Propagation of mark-reading noise into fitted overlay

When a die is placed on a wafer for hybrid bonding, let its misplacement be read at N alignment marks and fitted to a translation, a rotation and an isotropic scaling. The fit then predicts the overlay at every point of the die, including points that carry no mark. Each reading has a random error, so the prediction has one too. The result derived here is the variance of that prediction along either axis, at distance r from the centroid of the marks:

V(r) = σ² [1/N + r²/S], with S = Σᵢ |rᵢ|².

1. Premises and conventions

Overlay means the in-plane displacement of a point of the die from its nominal position. All positions are plane vectors, and sums over i run over the N marks.

(a) The nominal mark positions rᵢ = (xᵢ, yᵢ) are known without error and are measured from their own centroid, so Σᵢ rᵢ = 0. The marks do not all coincide, so N ≥ 2 and S > 0.

(b) The reading at mark i is dᵢ = mᵢ + eᵢ. Here mᵢ is the actual displacement of the mark, a fixed vector, and eᵢ is the reading error.

(c) Every component of every eᵢ has mean zero and variance σ², and all these components are independent. No particular shape of the error distribution is needed.

(d) The fit is an unweighted least-squares fit.

The quantity σ belongs to the displacement reading. If that reading is the difference of two independent position readings, one on the die and one on the wafer, with variances σ₁² and σ₂² per axis, then σ² = σ₁² + σ₂².

Let J denote a counterclockwise quarter turn: J(x, y) = (−y, x). It preserves length, |Jr| = |r|, and it makes a right angle with the original vector, r·Jr = −xy + yx = 0.

2. The displacement model is linear in its parameters

A rotation by θ combined with a scaling by k > 0 and a translation t carries the point r to

t + k cos θ r + k sin θ Jr.

Subtracting r gives the displacement

u(r) = t + p r + q Jr, with p = k cos θ − 1 and q = k sin θ.

In components,

u_x = t_x + p x − q y
u_y = t_y + p y + q x.

The four parameters t_x, t_y, p and q enter linearly, whatever the size of the rotation. To first order in θ and k − 1, p is the scaling error k − 1 and q is the rotation angle θ in radians.

3. The least-squares solution

The fit minimises the sum of squared residuals

Q = Σᵢ |dᵢ − t − p rᵢ − q Jrᵢ|².

Setting the derivatives with respect to t, p and q to zero gives three conditions, the first of which is a vector equation:

Σᵢ (dᵢ − t − p rᵢ − q Jrᵢ) = 0
Σᵢ rᵢ·(dᵢ − t − p rᵢ − q Jrᵢ) = 0
Σᵢ Jrᵢ·(dᵢ − t − p rᵢ − q Jrᵢ) = 0.

Three facts separate them:

Σᵢ rᵢ = 0, and therefore Σᵢ Jrᵢ = J Σᵢ rᵢ = 0
rᵢ·Jrᵢ = 0 for each mark
Σᵢ |Jrᵢ|² = Σᵢ |rᵢ|² = S.

In the first condition the terms in p and q vanish. In the second, the terms in t and q vanish. In the third, the terms in t and p vanish. With a hat marking fitted values, what remains is

t̂ = (1/N) Σᵢ dᵢ
p̂ = (1/S) Σᵢ rᵢ·dᵢ
q̂ = (1/S) Σᵢ Jrᵢ·dᵢ.

This stationary point is the unique minimum. Shift the parameters from their fitted values by τ, α and β. The terms of Q linear in the shifts vanish by the three conditions, and the mixed quadratic terms vanish by the three facts above. Hence

Q = Q_min + N|τ|² + S α² + S β²,

which exceeds Q_min unless all the shifts are zero.

4. From reading errors to parameter errors

Let δ denote the deviation of a fitted quantity from its mean. Since the mᵢ are fixed and the eᵢ have mean zero, inserting dᵢ = mᵢ + eᵢ gives

δt = (1/N) Σᵢ eᵢ
δp = (1/S) Σᵢ rᵢ·eᵢ
δq = (1/S) Σᵢ Jrᵢ·eᵢ.

The actual displacements mᵢ have dropped out. The variances that follow therefore hold even if the die has a distortion outside the fitted model. If the mᵢ do follow the model with parameters t₀, p₀ and q₀, inserting them into the solution of section 3 returns those parameters as the means, so the fit is unbiased.

One rule supplies all variances and covariances. For any fixed vectors aᵢ and bᵢ,

Cov(Σᵢ aᵢ·eᵢ, Σᵢ bᵢ·eᵢ) = σ² Σᵢ aᵢ·bᵢ.

To see this, multiply out the two sums. By premise (c), a product of two different error components has mean zero, while the square of any one component has mean σ². The surviving terms are the products of matching components of aᵢ and bᵢ.

The rule gives the variances

Var t̂_x = Var t̂_y = N σ²/N² = σ²/N
Var p̂ = σ² Σᵢ |rᵢ|²/S² = σ²/S
Var q̂ = σ² Σᵢ |Jrᵢ|²/S² = σ²/S.

It also gives the covariances:

Cov(t̂_x, t̂_y) = 0, because the two axes are perpendicular.
Cov(t̂_x, p̂) = σ² Σᵢ xᵢ/(NS) = 0.
Cov(t̂_y, p̂) = σ² Σᵢ yᵢ/(NS) = 0.
Cov(t̂_x, q̂) = −σ² Σᵢ yᵢ/(NS) = 0.
Cov(t̂_y, q̂) = σ² Σᵢ xᵢ/(NS) = 0.
Cov(p̂, q̂) = σ² Σᵢ rᵢ·Jrᵢ/S² = 0.

All four fitted parameters are thus mutually uncorrelated. For the pairs that join a translation with the scaling or the rotation, this follows from measuring positions from the centroid.

5. From parameter errors to overlay error

At a chosen point r = (x, y), the error of the fitted overlay is

δu_x = δt_x + x δp − y δq
δu_y = δt_y + y δp + x δq.

Because the parameters are uncorrelated, the variance of each sum is the sum of the variances, each multiplied by the square of its coefficient:

Var û_x = σ²/N + x² σ²/S + y² σ²/S
Var û_y = σ²/N + y² σ²/S + x² σ²/S.

With r² = x² + y², both equal

V(r) = σ² [1/N + r²/S].

This is the stated result. Scaling and rotation share the work: along the x axis, scaling contributes through x and rotation through y, and their equal variances combine the two into r².

The errors along the two axes are also uncorrelated at any given point:

Cov(û_x, û_y) = xy Var p̂ − xy Var q̂ = 0.

The mean squared length of the error vector is therefore the sum of two equal parts, V(r) + V(r).

6. Reading the formula

The first term is the noise of the fitted translation, and the second is the joint noise of scaling and rotation. They are equal when r² = S/N, that is, when r equals the root-mean-square distance of the marks from their centroid. There V = 2σ²/N.

Multiplying all mark distances by a common factor g > 1 multiplies S by g². At a fixed point away from the centroid this lowers the second term by the factor g² and leaves the first unchanged. Averaging n independent readings of each mark replaces σ² by σ²/n and so lowers both terms by the factor n.

V(r) describes the fitted value. A new reading at r that took no part in the fit carries its own independent error. If the displacement follows the model there and at the marks, the difference between the new reading and the fitted value has mean zero and variance σ² + V(r) per axis.

7. Coordinates with another origin

Suppose mark positions are given as ρᵢ from some other origin, with centroid c = (1/N) Σᵢ ρᵢ. Then rᵢ = ρᵢ − c, and a point at ρ lies at r = ρ − c. The model becomes

u = (t − p c − q Jc) + p ρ + q Jρ.

The change of origin alters the translation parameter and leaves the set of possible displacement fields as it was. The fitted field is therefore the same, and its variance is

V = σ² [1/N + |ρ − c|²/S], with S = Σᵢ |ρᵢ − c|².

The translation parameter referred to the new origin is the fitted overlay at ρ = 0. Its variance per axis is σ² [1/N + |c|²/S], which exceeds σ²/N whenever c differs from zero. Using distances from the die centre in the formula of section 5 is thus justified when the centroid of the marks lies at the die centre.

8. Obtaining σ from the fit residuals

If the actual displacements follow the model, the residuals at the marks have a smaller mean square than the reading errors, because the fit partly follows those errors. To find by how much, take the x component at mark j. The deviation of the residual from its mean is e_jx − δu_x(rⱼ). In δu_x(rⱼ), the coefficient of e_jx is

1/N + xⱼ²/S + yⱼ²/S = V(rⱼ)/σ².

The covariance of e_jx with δu_x(rⱼ) is σ² times this coefficient, which is V(rⱼ). Hence

Var(residual) = σ² − V(rⱼ) − V(rⱼ) + V(rⱼ) = σ² − V(rⱼ).

The y component gives the same expression. Summing V over the marks gives

Σⱼ V(rⱼ) = σ² [N/N + S/S] = 2σ².

If the actual displacements follow the model, the residuals have mean zero. The mean of the minimum sum of squares, taken over both axes and all marks, is then

E[Q_min] = 2(Nσ² − 2σ²) = 2(N − 2) σ².

For N ≥ 3, the quantity Q_min/[2(N − 2)] is therefore an unbiased estimate of σ². The divisor is the number of scalar readings minus the number of fitted parameters. For N = 2 the divisor is zero: four readings determine four parameters and leave no residual.

9. Four corner marks on a square die

Let the die be a square of side a with its marks at the corners (±a/2, ±a/2). Their centroid is the die centre, and each mark lies at the squared distance a²/4 + a²/4 = a²/2. Thus N = 4, S = 4·a²/2 = 2a², and

V(r) = σ² [1/4 + r²/(2a²)].

At the centre, r = 0 and V = σ²/4.
At the middle of an edge, r² = a²/4 and V = 3σ²/8.
At a corner, r² = a²/2 and V = σ²/2.

For the average over the die area, the mean of x² over −a/2 ≤ x ≤ a/2 is a²/12, and the mean of y² is the same. The mean of r² is a²/6, so the mean variance is σ² (1/4 + 1/12) = σ²/3.

Since V increases with r and the corners are the farthest points of the die from its centre, the corner value is the largest on the die.

10. Numerical illustration

Take a square die of side 10 mm with its four marks at the corners, and an assumed reading error of σ = 50 nm per axis. The sum of squared mark distances is

S = 2a² = 200 mm².

The standard deviations of the fitted parameters are

translation, per axis: σ/√N = 25 nm
scaling p: σ/√S = 3.54 parts per million
rotation q: σ/√S = 3.54 microradians.

At a corner both coordinates have magnitude a/2. Scaling and rotation therefore each contribute (a/2)σ/√S = 17.7 nm to the standard deviation along an axis. Adding the squares of the translation, scaling and rotation parts and taking the root gives 35.4 nm.

The standard deviation of the fitted overlay per axis is then

at the die centre: 25 nm
at the middle of an edge: 30.6 nm
at a corner: 35.4 nm
root mean square over the die area: 28.9 nm.

At a corner, the root-mean-square length of the error vector is √2 times the value per axis, or 50 nm. This equals the assumed reading error per axis, because V = σ²/2 there.

The standard deviation of the fitted overlay is nearly flat around the die centre and climbs more steeply towards the corner, where the translation part and the joint part of scaling and rotation become equal. The total and its two parts are plotted per axis against the distance r from the die centre, out to the corner, for a die side of 10 mm, four corner marks and σ = 50 nm.

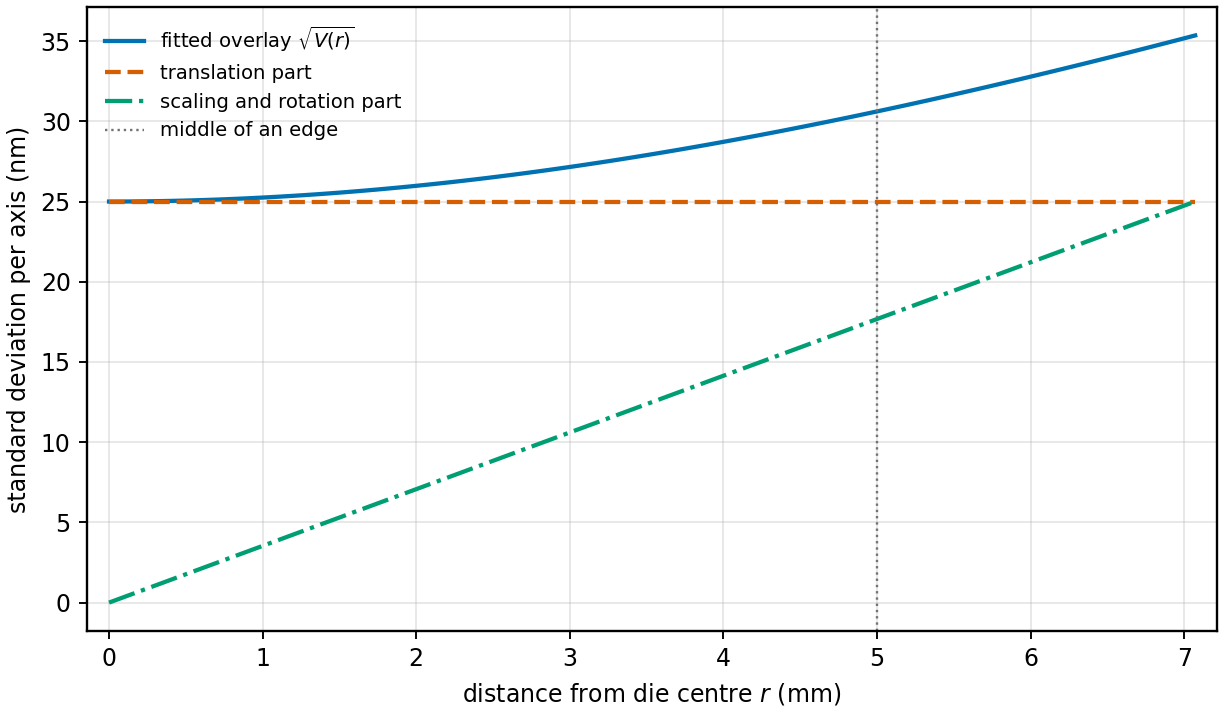

